# Schottky diode on 4H-SiC: which way does the 1/f noise move when one parameter changes?

## Question

I am modelling a Schottky diode on n-type 4H-SiC with donor density $N_D$ = 10¹⁶ cm⁻³ and area $A$ = 1 mm², forward-biased to $I$ = 10⁻⁶ A at $T$ = 400 K. I take the current to be limited by emission over the barrier. As the noise source I take mobility fluctuations obeying Hooge's law, which for a uniform conductor holding $N$ electrons reads $S_I/I^2=\alpha_H/(fN)$.

The thermionic-emission current contains no mobility, so I don't see how a mobility fluctuation gets into it, or which $N$ I should use. I would like to predict the sign and size of the change in $S_I$ at $f$ = 10 Hz when I do one of the following:

1. raise the current tenfold;
2. make the area ten times larger;
3. quadruple the doping;
4. halve the mobility;
5. heat the diode to 500 K;
6. raise the barrier height by 0.1 eV.

In 2 to 6 I readjust the bias to keep the same mean current. What changes in 5 and 6 if I keep the voltage instead?

## Answer

The mobility $\mu$ enters because an electron has to drift and diffuse up the barrier before it can be emitted. Transport and emission act in series, the first with a velocity $v_D=\mu E$, where $E$ is the magnitude of the field at the contact, and the second with an emission velocity $v_R$. For a linear barrier, a forward bias above several $kT/q$ and $v_R\ll v_D$, the noise is

$$S_I=\frac{\alpha_H\,q\,I\,v_R^3}{3f\,D\,v_D},\tag{1}$$

where $q$ is the elementary charge and $D=\mu kT/q$ the diffusion coefficient. I derive this together with its form for any ratio $v_R/v_D$, use it to reason out each of your changes, and then calculate them.

### Premises

- The metal is at $x=0$ and the semiconductor at $x>0$. The donors are uniform and fully ionised, and their charge fixes the band profile across a depletion layer of width $W$. Image-force lowering and series resistance are left out.
- The electrons are nondegenerate and occupy one isotropic parabolic band of mass $m$. Their drift and diffusion are local, with a field-independent mobility, all the way to the contact.
- The mobility fluctuations are small enough for first order to suffice, and slow enough for the electron distribution to stay in a steady state. They respect the Einstein relation, so $\delta D/D=\delta\mu/\mu$, and leave $v_R$ and the band profile unchanged.
- $S_I$ is the one-sided spectral density of the current with the voltage held constant during the fluctuation. "Fixed current" refers to the mean current.

For the numbers I use a model of your diode with these assumed parameters: relative permittivity $\varepsilon/\varepsilon_0$ = 10, mass $m$ = 0.4 $m_e$, mobility $\mu$ = 500 cm²/(V s), barrier height $\Phi_B$ = 1.5 eV and Hooge parameter $\alpha_H$ = 10⁻⁵. Each stays constant unless I say otherwise, and the numerical results belong to this model. The compiled band gap of 4H-SiC, 3.26 eV (Deguchi 2016), puts the valence-band edge at the contact 1.76 eV below the Fermi level of the metal, farther from it than the conduction-band edge; holes are left out of the model.

### The mean current

Let $b$ be the band bending in units of $kT$ at forward voltage $V$, and let $N_c=2(mkT/2\pi\hbar^2)^{3/2}$ be the effective density of states. The depletion layer has

$$b=\frac{\Phi_B-qV}{kT}-\ln\frac{N_c}{N_D},\qquad E=\sqrt{\frac{2N_DkT\,b}{\varepsilon}}.\tag{2}$$

Define $\ell=kT/(qE)$, the distance over which the field $E$ changes the electron energy by $kT$. Then $W=2b\ell$, and the conduction-band edge, measured from its value at the contact, is $U(x)=-qEx\,(1-x/2W)$.

Count the electron flux $\Gamma$ as positive toward the metal, so that the forward current is $I=qA\Gamma$. In a steady state $\Gamma$ is the same at every $x$, and

$$\Gamma=D\left(\frac{dn}{dx}+\frac{n}{kT}\frac{dU}{dx}\right)=D\,e^{-U/kT}\frac{d}{dx}\left(n\,e^{U/kT}\right).\tag{3}$$

At the edge of the depletion layer $n(W)=N_D$. At the contact the thermionic boundary condition is

$$\Gamma=v_R\,[n(0)-n_0],\qquad v_R=\sqrt{\frac{kT}{2\pi m}},\qquad n_0=N_c\,e^{-\Phi_B/kT}.$$

Multiply (3) by $e^{U/kT}/D$, integrate from $0$ to $W$, and eliminate $n(0)$:

$$\Gamma\left[\frac1{v_R}+\int_0^W\frac{e^{U/kT}}{D}\,dx\right]=N_De^{-b}\left(1-e^{-qV/kT}\right).\tag{4}$$

This holds for a $D$ that depends on position, so it also gives the response to a fluctuation.

Two further premises are used from here on. The first is the **linear barrier**: for $b\gg1$, so that $\ell\ll W$, I put $U=-qEx$ and extend the integral to infinity. For uniform $D$ it then equals $\ell/D=1/v_D$. The second is **forward bias**, $e^{qV/kT}\gg1+v_R/v_D$, under which I set the last bracket of (4) to one. The current becomes

$$I=\frac{qAv_RN_De^{-b}}{1+r},\qquad r=\frac{v_R}{v_D}.\tag{5}$$

The diode is emission-limited when $r\ll1$. The mobility then appears in the mean current through the small correction $r$, and that correction is what fluctuates.

### The noise

Let $\xi(x,t)=\delta\mu/\mu$, averaged over the cross-section. The right side of (4) does not depend on the mobility. Varying the left side, with $\delta(1/D)=-\xi/D$, gives

$$\frac{\delta I}{I}=\eta\int_0^\infty\frac{e^{-x/\ell}}{\ell}\,\xi(x,t)\,dx,\qquad \eta=\frac{r}{1+r}.\tag{6}$$

The factor $\eta$ is the share of the transport term $1/v_D$ in the series sum $1/v_R+1/v_D$. The exponential weight selects a layer of thickness $\ell$ next to the metal.

The local form of Hooge's law takes different positions to be uncorrelated, with the cross-spectrum

$$S_\xi(x,x';f)=\frac{\alpha_H}{f\,A\,n(x)}\,\delta(x-x').$$

Averaging $\xi$ over a uniform conductor returns your $\alpha_H/(fN)$. In the barrier we need the actual density, which follows from (3) and the boundary condition:

$$n(x)=\frac{\Gamma}{v_R}\left[(1+r)\,e^{x/\ell}-r\right].\tag{7}$$

Here $n_0$ has been dropped by the forward-bias premise, since by (4) it is $(1+r)/(e^{qV/kT}-1)$ times $\Gamma/v_R$. The spectrum of (6) is then

$$\frac{S_I}{I^2}=\eta^2\,\frac{\alpha_H}{fN_{\rm eff}},\qquad \frac1{N_{\rm eff}}=\int_0^\infty\frac{e^{-2x/\ell}}{\ell^2A\,n(x)}\,dx.\tag{8}$$

So the $N$ you asked for is $N_{\rm eff}$, and Hooge's law acquires the prefactor $\eta^2$.

For $r\ll1$ the density is $n=(\Gamma/v_R)\,e^{x/\ell}$. The integrand falls as $e^{-3x/\ell}$, with two powers from the squared weight and one from the density. Therefore

$$\eta\to\frac{v_R}{\mu E},\qquad N_{\rm eff}\to3\,n(0)A\ell=\frac{3I\ell}{qv_R}.\tag{9}$$

Inserting these in (8) and using $\ell v_D=D$ gives (1).

For any $r$, the substitution $y=e^{-x/\ell}$ gives

$$\frac1{N_{\rm eff}}=\frac{qv_R}{I\ell}\int_0^1\frac{y^2\,dy}{1+r-ry}=\frac{qv_R}{I\ell}\,\frac{(1+r)^2}{r^3}\,H(r),$$

and with it

$$S_I=\frac{\alpha_HqI}{f}\,\frac{v_D}{\ell}\,H(r),\qquad H(r)=\ln(1+r)-\frac{r+\tfrac32r^2}{(1+r)^2}.\tag{10}$$

Since $H(0)=0$ and $H'(r)=r^2/(1+r)^3$, the ratio of (10) to (1) can be written

$$G(r)=\frac{3H(r)}{r^3}=3\int_0^1\frac{t^2\,dt}{(1+rt)^3}.\tag{11}$$

It equals one at $r=0$ and decreases with $r$. Equation (1) is thus an upper bound on (10) as well as its emission-limited form.

### Your operating point

With the current prescribed, (2) and (5) become two equations for $b$ and $r$:

$$b=\ln\frac{qAv_RN_D}{I\,(1+r)},\qquad r=\frac1\mu\sqrt{\frac{\varepsilon}{4\pi mN_Db}}.\tag{12}$$

Solving them for the model gives the following values.

| Quantity | Value |
|---|---|
| Band bending $b$ | 18.0 |
| Forward voltage $V$ | 0.642 V |
| Field $E$ | 4.74 × 10⁴ V/cm |
| Layer thickness $\ell$ | 7.28 nm |
| Depletion width $W$ | 262 nm |
| Emission velocity $v_R$ | 4.91 × 10⁶ cm/s |
| Transport velocity $v_D$ | 2.37 × 10⁷ cm/s |
| Ratio $r$ | 0.207 |
| $S_I$ at 10 Hz from (1) | 1.55 × 10⁻²⁰ A²/Hz |
| $S_I$ at 10 Hz from (10) | 1.01 × 10⁻²⁰ A²/Hz |

Emission accounts for 82.8 % of the series sum, so it is the larger term, but $G$ = 0.653. I therefore use the emission-limited form for the reasoning and (10) for the final numbers.

### The changes, by reasoning

Insert $v_R$, $D$ and $E$ into (1):

$$S_I=\frac{\alpha_Hq^2I}{3f\mu^2}\sqrt{\frac{\varepsilon}{2N_Db\,(2\pi m)^3}}\;\propto\;\frac{I}{\mu^2\sqrt{N_D\,b}}.\tag{13}$$

By (12), a factor of ten in the argument of the logarithm shifts $b$ by 2.30, starting from 18.0, and $b$ enters (13) under a square root. For a first estimate I hold $b$ constant and follow the two quantities in (9): the share $\eta$ and the electron number $N_{\rm eff}$.

**1. Ten times the current: up, by about ten.** The field is nearly unchanged, and so are $\eta$ and $\ell$. Ten times the current needs ten times the density at the contact, so $N_{\rm eff}$ grows tenfold. The relative noise $S_I/I^2$ falls to a tenth while $I^2$ grows a hundredfold, which makes $S_I$ linear in $I$. The extra forward bias also lowers $b$ and weakens the field, so the factor should lie slightly above ten.

**2. Ten times the area: almost no change.** At the same current the density at the contact falls to a tenth. The product $n(0)A$ stays the same, and so does $N_{\rm eff}$. The area acts through the logarithm in (12): a lower current density needs more band bending, the field rises, and the noise should fall slightly.

**3. Four times the doping: down, to about a half.** The field doubles, and two effects compete. The layer thickness $\ell$ halves, which halves $N_{\rm eff}$ and would double the noise. But $\eta$ halves too, and it enters squared. The net factor is $2\times\tfrac14=\tfrac12$.

**4. Half the mobility: up, by about four.** In (9) the electron number does not contain $\mu$. Halving $v_D$ doubles the share of transport in the series sum, so the same relative fluctuation of the mobility moves the current twice as far. The spectral density grows fourfold.

**5. Heating at fixed current: the mobility decides.** At constant $b$, each of $v_R$, $E$ and $\ell$ is proportional to $\sqrt T$. The temperature therefore cancels in $v_R/E$ and in $\ell/v_R$, which is why (13) has no explicit $T$. At constant mobility there remains a slight decrease, because the larger $v_R$ raises $b$ in (12). If instead the mobility follows an assumed law $\mu\propto T^{-\gamma}$ with $\gamma$ = 2, the noise rises as $T^{2\gamma}$, by a factor of 2.44 at 500 K.

**6. A higher barrier at fixed current: no change.** The barrier height appears neither in (12) nor in (13). Restoring the current takes an extra 0.100 V of forward bias, which restores the same band bending, field and electron density. The argument applies to (10) as well.

**Changes 5 and 6 at fixed voltage.** Now the current is free to respond. Equations (2) and (5) give

$$I\propto\frac{T^2}{1+r}\exp\left(-\frac{\Phi_B-qV}{kT}\right),\tag{14}$$

and the factor $I$ in (13) carries this into the noise. For the estimate I ignore the change in $1+r$ and in $\sqrt b$. The higher barrier then lowers both current and noise by a factor $e^{-\Delta\Phi_B/kT}$ = 0.0550. Heating raises the current by a factor of 226; with the falling mobility included, the noise should rise by a factor of 552.

### The changes, by calculation

For each change at prescribed current I solve (12) again. At fixed voltage I take $b$ from (2), $r$ from (12) and the current from (5). Both noise formulas are evaluated at the new operating point, with $v_D/\ell=2q\mu N_Db/\varepsilon$ in (10). The last three columns give the new $S_I$ divided by the starting value from the same formula, so $\alpha_H$ and $f$ cancel.

| Change | $b$ | $r$ | Estimate | From (1) | From (10) |
|---|---|---|---|---|---|
| Current × 10 | 15.7 | 0.222 | 10 | 10.7 | 10.4 |
| Area × 10 | 20.3 | 0.195 | 1 | 0.941 | 0.963 |
| Doping × 4 | 19.5 | 0.0997 | 1/2 | 0.481 | 0.594 |
| Mobility × 1/2 | 17.8 | 0.417 | 4 | 4.02 | 2.79 |
| Heating, constant mobility | 18.1 | 0.207 | 1 | 0.997 | 0.998 |
| Heating, falling mobility | 18.0 | 0.324 | 2.44 | 2.44 | 1.98 |
| Higher barrier | 18.0 | 0.207 | 1 | 1 | 1 |
| Higher barrier, fixed $V$ | 20.9 | 0.192 | 0.0550 | 0.0516 | 0.0531 |
| Heating, falling mobility, fixed $V$ | 12.7 | 0.386 | 552 | 573 | 419 |

The smallest value of $qV/kT$ among these cases is 9.49, so the forward-bias premise holds in each of them.

Every predicted sign is confirmed, including the slight shifts for current, area and heating at constant mobility. For doping, mobility and heating with falling mobility, the effect from (10) is weaker than the estimate.

In the two cases at fixed voltage the current changes by factors of 0.0556 and 197. The relative noise $S_I/I^2$ therefore moves opposite to $S_I$: it is multiplied by 17.2 for the higher barrier and by 0.0108 for heating.

### Why the effects are weaker, and where a sign turns over

Equation (1) corresponds to $H\propto r^3$. At finite $r$ the local exponent is $p=d\ln H/d\ln r$, and from (11)

$$\frac1p=\frac{(1+r)^3H(r)}{r^3}=\int_0^1t^2\left(\frac{1+r}{1+rt}\right)^3dt.\tag{15}$$

For $t<1$ the integrand grows with $r$, so $p$ falls monotonically from its value of 3 at $r=0$. At your operating point $p$ = 2.61.

At constant temperature, (10) is proportional to $I\mu E^2H(v_R/\mu E)$, so

$$d\ln S_I=d\ln I+(1-p)\,d\ln\mu+(2-p)\,d\ln E.\tag{16}$$

The mobility exponent is −1.61 in place of $-2$, and the field exponent is −0.610 in place of $-1$. These reduced exponents are the reason for the weaker responses in the table.

To include the shift of the operating point, differentiate (12) and (2) at constant $T$, $\mu$ and $A$:

$$db=d\ln N_D-d\ln I+\eta\,d\ln E,\qquad 2\,d\ln E=d\ln N_D+\frac{db}{b}.$$

Eliminating $db$ and inserting the result in (16) gives

$$\frac{\partial\ln S_I}{\partial\ln I}=1+\frac{p-2}{2b-\eta},\qquad \frac{\partial\ln S_I}{\partial\ln N_D}=-\frac{(p-2)(b+1)}{2b-\eta}.\tag{17}$$

The current exponent is 1.017: the noise is linear in the current apart from the slow bias dependence of the field. The doping exponent is −0.323, against $-\tfrac12$ in the first estimate.

The doping exponent changes sign where $p=2$, which by (15) occurs at $r$ = 0.760. At your current and temperature the model reaches this ratio at $N_D$ = 8.82 × 10¹⁴ cm⁻³, and there the noise has a maximum of 1.54 times its starting value. Below that doping, adding donors raises the noise, because the loss of electrons from $N_{\rm eff}$ outweighs the decrease of $\eta^2$. Your diode lies above it, where the decrease of $\eta^2$ wins and adding donors lowers the noise.

The plot below shows $S_I$ at 10 Hz against the donor density, with $I$, $A$, $T$ and $\mu$ held at their starting values and (12) solved anew at each point. The emission-limited form (1) falls throughout and lies above the full result (10), which approaches it at high doping. Toward low doping the two separate, and (10) passes through its maximum at the vertical line, about a decade below your $N_D$ = 10¹⁶ cm⁻³.

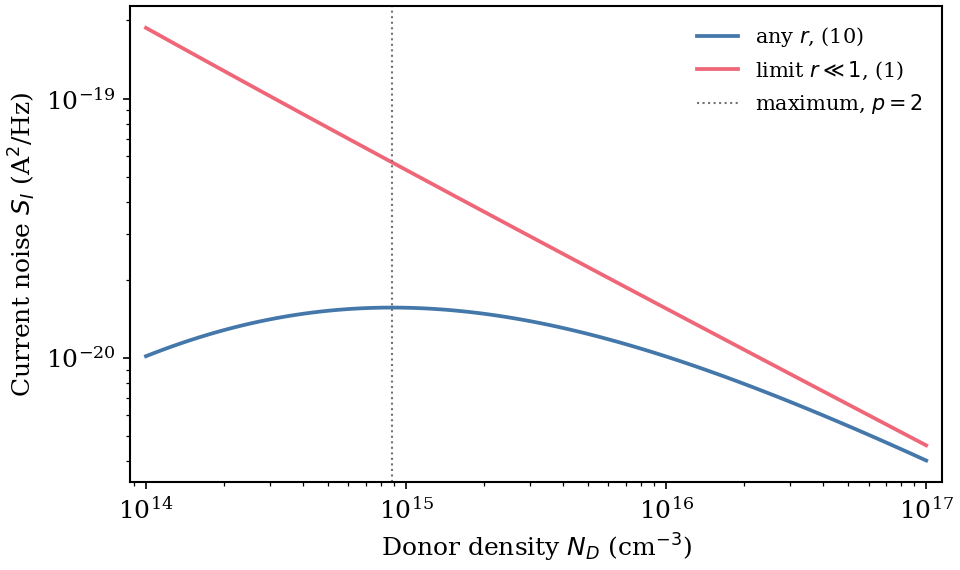

